\section*{Piezoelectric coefficients as electrostriction biased by spontaneous polarisation}

\textbf{Conventions.} Axes 1, 2, 3 lie along the cube edges of the parent phase, whose point group is $m\bar{3}m$. Strain is measured from the unpolarised cubic state at the same temperature. Voigt components are $x_1=x_{11}$, $x_2=x_{22}$, $x_3=x_{33}$, $x_4=2x_{23}$, $x_5=2x_{13}$, $x_6=2x_{12}$. Tensile stress $X_i$ is positive. The susceptibility $\chi_{kl}=\partial P_k/\partial E_l$ is taken at constant stress and temperature and carries the unit F/m; it contains the factor $\varepsilon_0$. The crystal is a homogeneous single domain, and small signals leave its domain state unchanged.

\subsection*{Problem 1: The strain law of the cubic parent}

At zero stress the strain is quadratic in the polarisation, $x_{ij}=\sum_{kl}Q_{ijkl}P_kP_l$, where $Q_{ijkl}$ is symmetric in $ij$ and in $kl$. Show that three constants suffice, and express the shear constant $Q_{44}$ of the Voigt form through the tensor.

\textbf{Solution.} The mirror plane normal to axis 1 reverses every index 1. A component of $Q$ with an odd number of indices 1 therefore equals its own negative and vanishes. The same holds for axes 2 and 3. The surviving components have the types $Q_{1111}$, $Q_{1122}$ and $Q_{1313}$. The cubic operations permute the axes, so all components of one type are equal. With $Q_{11}=Q_{1111}$ and $Q_{12}=Q_{1122}$,
\begin{equation}
x_3=Q_{11}P_3^2+Q_{12}(P_1^2+P_2^2),\qquad
x_1=Q_{11}P_1^2+Q_{12}(P_2^2+P_3^2),
\label{eq:normal}
\end{equation}
and $x_2$ follows by exchanging 1 and 2 in $x_1$. For the shear, the double sum contains both orders of the pair $P_1P_3$:
\begin{equation}
x_5=2x_{13}=2(Q_{1313}+Q_{1331})P_1P_3=4Q_{1313}P_1P_3 .
\end{equation}
Hence
\begin{equation}
x_5=Q_{44}P_1P_3,\qquad x_4=Q_{44}P_2P_3,\qquad x_6=Q_{44}P_1P_2,\qquad Q_{44}=4Q_{1313}.
\label{eq:shear}
\end{equation}

\subsection*{Problem 2: Strain linearised about the polar state}

The tetragonal phase has $\mathbf P=(0,0,P_s)$. Find the strain changes to first order in a small change $(p_1,p_2,p_3)$ of the polarisation.

\textbf{Solution.} Insert $P_1=p_1$, $P_2=p_2$, $P_3=P_s+p_3$ in (\ref{eq:normal}) and (\ref{eq:shear}). The square of the third component is $P_s^2+2P_sp_3+p_3^2$. Dropping products of small quantities gives
\begin{equation}
\delta x_3=2Q_{11}P_s\,p_3,\qquad \delta x_1=\delta x_2=2Q_{12}P_s\,p_3,
\end{equation}
\begin{equation}
\delta x_5=Q_{44}P_s\,p_1,\qquad \delta x_4=Q_{44}P_s\,p_2,\qquad \delta x_6=0 .
\label{eq:linear}
\end{equation}
The normal strains carry a factor 2 because they come from a square. The shear strains come from a product of two different components, one of which is already $P_s$, and carry no such factor. At $P_s=0$ every linear term vanishes.

\subsection*{Problem 3: The piezoelectric matrix}

Define $d_{ki}=(\partial x_i/\partial E_k)_X$ at zero field and zero stress. Find all its elements in the tetragonal phase.

\textbf{Solution.} The polar state keeps the mirror planes normal to axes 1 and 2, so the off-diagonal elements of $\chi$ vanish. It also keeps the fourfold axis along 3, so $\chi_{22}=\chi_{11}$. The linear response is
\begin{equation}
p_1=\chi_{11}E_1,\qquad p_2=\chi_{11}E_2,\qquad p_3=\chi_{33}E_3 .
\end{equation}
Insertion in the strain changes of Problem 2 yields
\begin{equation}
d_{33}=2Q_{11}\chi_{33}P_s,\qquad d_{31}=2Q_{12}\chi_{33}P_s,\qquad d_{15}=Q_{44}\chi_{11}P_s ,
\label{eq:result}
\end{equation}
and the full matrix, with rows $k$ and columns $i$, is
\begin{equation}
d=\left(\begin{array}{cccccc}
0&0&0&0&d_{15}&0\\
0&0&0&d_{15}&0&0\\
d_{31}&d_{31}&d_{33}&0&0&0
\end{array}\right).
\end{equation}

\subsection*{Problem 4: The direct effect}

Show that the same coefficients give the polarisation produced by stress at constant field.

\textbf{Solution.} Let $G(\mathbf P,X)$ be the free energy per volume with $dG=\sum_kE_k\,dP_k-\sum_ix_i\,dX_i$ at fixed temperature. The Legendre transform $g=G-\sum_kE_kP_k$ has
\begin{equation}
dg=-\sum_kP_k\,dE_k-\sum_ix_i\,dX_i .
\end{equation}
Equality of its mixed second derivatives gives
\begin{equation}
\left(\frac{\partial P_k}{\partial X_i}\right)_E=\left(\frac{\partial x_i}{\partial E_k}\right)_X=d_{ki}.
\end{equation}
A direct calculation confirms this for $d_{33}$. Since $x_3=-\partial G/\partial X_3$, the strain law requires the term $-Q_{11}X_3P_3^2$ in $G$. If $f(\mathbf P)$ is the free energy at zero stress, then for a stress $X_3$ and $P_1=P_2=0$
\begin{equation}
E_3=\frac{\partial f}{\partial P_3}-2Q_{11}X_3P_3 .
\end{equation}
At constant $E_3$, and to first order about $X_3=0$, this gives $0=p_3/\chi_{33}-2Q_{11}P_sX_3$. Therefore $p_3=2Q_{11}\chi_{33}P_sX_3=d_{33}X_3$.

\subsection*{Problem 5: Polarisation and susceptibilities from a Landau function}

Take the sixth-order cubic expansion
\begin{equation}
\begin{array}{rl}
f=&\alpha_1(P_1^2+P_2^2+P_3^2)+\alpha_{11}(P_1^4+P_2^4+P_3^4)\\[2pt]
&+\alpha_{12}(P_1^2P_2^2+P_2^2P_3^2+P_3^2P_1^2)+\alpha_{111}(P_1^6+P_2^6+P_3^6)\\[2pt]
&+\alpha_{112}[P_1^4(P_2^2+P_3^2)+P_2^4(P_3^2+P_1^2)+P_3^4(P_1^2+P_2^2)]\\[2pt]
&+\alpha_{123}P_1^2P_2^2P_3^2
\end{array}
\end{equation}
with $\alpha_1<0$ and $\alpha_{111}>0$. Find $P_s$, $\chi_{33}$ and $\chi_{11}$.

\textbf{Solution.} On the tetragonal axis the condition $E_3=0$ reads
\begin{equation}
2P_3(\alpha_1+2\alpha_{11}P_3^2+3\alpha_{111}P_3^4)=0 .
\end{equation}
The bracket is quadratic in $P_3^2$. With $D=\sqrt{\alpha_{11}^2-3\alpha_1\alpha_{111}}$, which exceeds $|\alpha_{11}|$ under the stated signs, its one positive root is
\begin{equation}
P_s^2=\frac{-\alpha_{11}+D}{3\alpha_{111}} .
\label{eq:ps}
\end{equation}
The inverse susceptibilities are the second derivatives of $f$ at $(0,0,P_s)$:
\begin{equation}
\frac1{\chi_{33}}=2\alpha_1+12\alpha_{11}P_s^2+30\alpha_{111}P_s^4,\qquad
\frac1{\chi_{11}}=2\alpha_1+2\alpha_{12}P_s^2+2\alpha_{112}P_s^4 .
\label{eq:chi}
\end{equation}
The term with $\alpha_{123}$ drops out because it contains both $P_1^2$ and $P_2^2$. Eliminating $\alpha_1$ from the first expression by means of the equilibrium condition gives
\begin{equation}
\frac1{\chi_{33}}=8P_s^2(\alpha_{11}+3\alpha_{111}P_s^2)=8P_s^2D .
\label{eq:chiD}
\end{equation}
This is positive, so the state is stable against a change of length of $\mathbf P$. Stability against rotation of $\mathbf P$ requires in addition $1/\chi_{11}>0$.

\subsection*{Problem 6: An independent route, and the reversed domain}

(a) Obtain $d_{33}$ from the shift of $P_s$ under stress. (b) A memory cell stores a bit as the sign of $P_3$. Which of the spontaneous strain and the piezoelectric coefficients distinguishes the two states?

\textbf{Solution.} (a) For $P_1=P_2=0$ the coupling $-Q_{11}X_3P_3^2$ replaces $\alpha_1$ by $\alpha_1-Q_{11}X_3$. Equation (\ref{eq:ps}) gives $\partial P_s^2/\partial\alpha_1=-1/(2D)$, hence
\begin{equation}
\frac{\partial P_s}{\partial X_3}=\frac{1}{2P_s}\,\frac{Q_{11}}{2D}=\frac{Q_{11}}{4P_sD} .
\end{equation}
By (\ref{eq:chiD}), $2Q_{11}\chi_{33}P_s=2Q_{11}P_s/(8P_s^2D)$, which is the same expression.

(b) The spontaneous strains $x_3=Q_{11}P_s^2$ and $x_1=x_2=Q_{12}P_s^2$ are even in the polarisation, and so are both susceptibilities in (\ref{eq:chi}). The coefficients in (\ref{eq:result}) are odd. In fixed axes, reversal leaves the spontaneous strain unchanged and reverses the sign of $d_{33}$, $d_{31}$ and $d_{15}$. The sign of the piezoelectric response therefore identifies the bit.

\subsection*{Problem 7: A model of tetragonal KNbO$_3$ at 600 K}

A stress-free single-domain model crystal stands for tetragonal KNbO$_3$ at $T=600$ K. All its material parameters are assumed, so the results belong to the model. The first Landau coefficient is $\alpha_1=k(T-T_0)$ with assumed $k=0.4$ MV\,m/(C\,K) and $T_0=650$ K. The other assumed parameters are

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Unit\\
\hline
$\alpha_{11}$ & $-600$ & MV\,m$^5$/C$^3$\\
$\alpha_{12}$ & $1000$ & MV\,m$^5$/C$^3$\\
$\alpha_{111}$ & $3000$ & MV\,m$^9$/C$^5$\\
$\alpha_{112}$ & $-2000$ & MV\,m$^9$/C$^5$\\
$Q_{11}$ & $0.12$ & m$^4$/C$^2$\\
$Q_{12}$ & $-0.05$ & m$^4$/C$^2$\\
$Q_{44}$ & $0.05$ & m$^4$/C$^2$
\end{tabular}
\end{center}

Calculate (a) the polarisation and the susceptibilities, (b) the three piezoelectric coefficients, and (c) the change of $x_3$ in a field $E_3=1$ MV/m for both signs of the stored polarisation.

\textbf{Solution.} (a) The first coefficient is $\alpha_1=-20$ MV\,m/C. Equation (\ref{eq:ps}) gives $P_s=0.385$ C/m$^2$, and the spontaneous strain along the axis is $Q_{11}P_s^2=1.78$ percent. From (\ref{eq:chi}),
\begin{equation}
\chi_{33}=1.15\ \mathrm{nF/m},\qquad \chi_{11}=5.93\ \mathrm{nF/m} .
\end{equation}
Divided by $\varepsilon_0$ these are $130$ and $670$. Both are positive, so the tetragonal state is a local minimum of $f$.

(b) Equation (\ref{eq:result}) gives
\begin{equation}
d_{33}=106\ \mathrm{pm/V},\qquad
d_{31}=-44.2\ \mathrm{pm/V},\qquad
d_{15}=114\ \mathrm{pm/V} .
\end{equation}
The crystal lengthens along $\mathbf P$ and contracts across it when the field is parallel to $\mathbf P$. The shear coefficient exceeds $d_{33}$ although $Q_{44}<2Q_{11}$, because their ratio is
\begin{equation}
\frac{d_{15}}{d_{33}}=\frac{Q_{44}}{2Q_{11}}\,\frac{\chi_{11}}{\chi_{33}}=0.208\times 5.17=1.08 .
\end{equation}
In this model the larger transverse susceptibility outweighs the smaller electrostrictive factor.

(c) To first order the strain change is $d_{33}E_3=0.01060$ percent for $P_3>0$ and the negative of this for $P_3<0$. For comparison, solve the full condition
\begin{equation}
2\alpha_1P_3+4\alpha_{11}P_3^3+6\alpha_{111}P_3^5=E_3
\end{equation}
near $+P_s$ and near $-P_s$, and insert each root in $\Delta x_3=Q_{11}(P_3^2-P_s^2)$. The results are
\begin{equation}
\Delta x_3^{(+)}=0.01051\ \mathrm{percent},\qquad
\Delta x_3^{(-)}=-0.01069\ \mathrm{percent} .
\end{equation}
The linear magnitude lies between the two full magnitudes, and the two stored states respond with opposite signs, as Problem 6 requires.

The strain change $\Delta x_3$ is plotted against the field $E_3$ at $T=600$ K for both signs of the stored polarisation, with each state followed on its own branch and the linear law $\pm d_{33}E_3$ drawn for comparison. Near zero field the full curves follow the straight lines, whose slopes are opposite. At larger fields both full curves lie below their lines, so a field against the polarisation changes the strain more than an equal field along it.

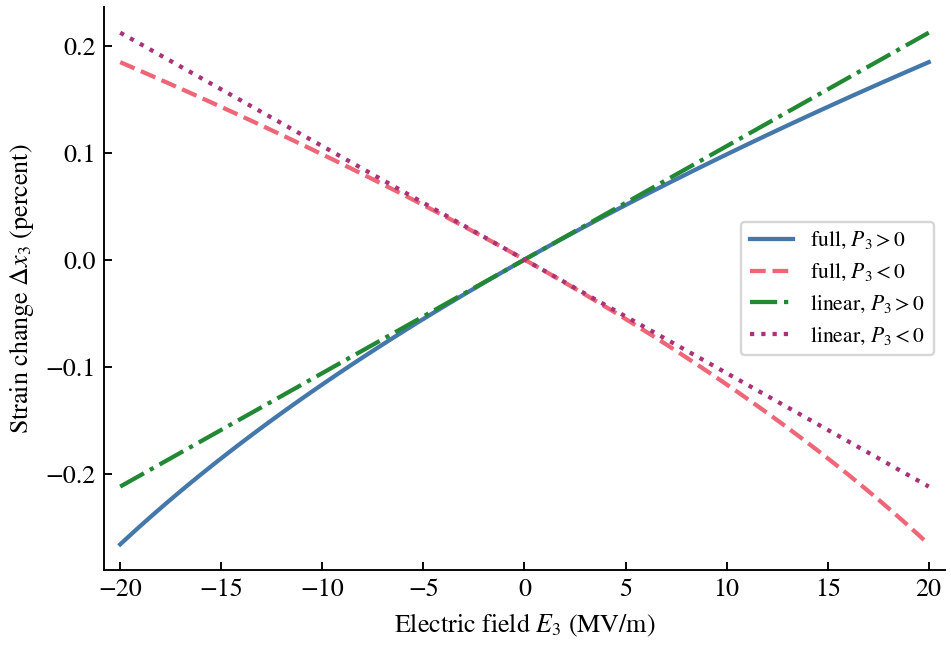

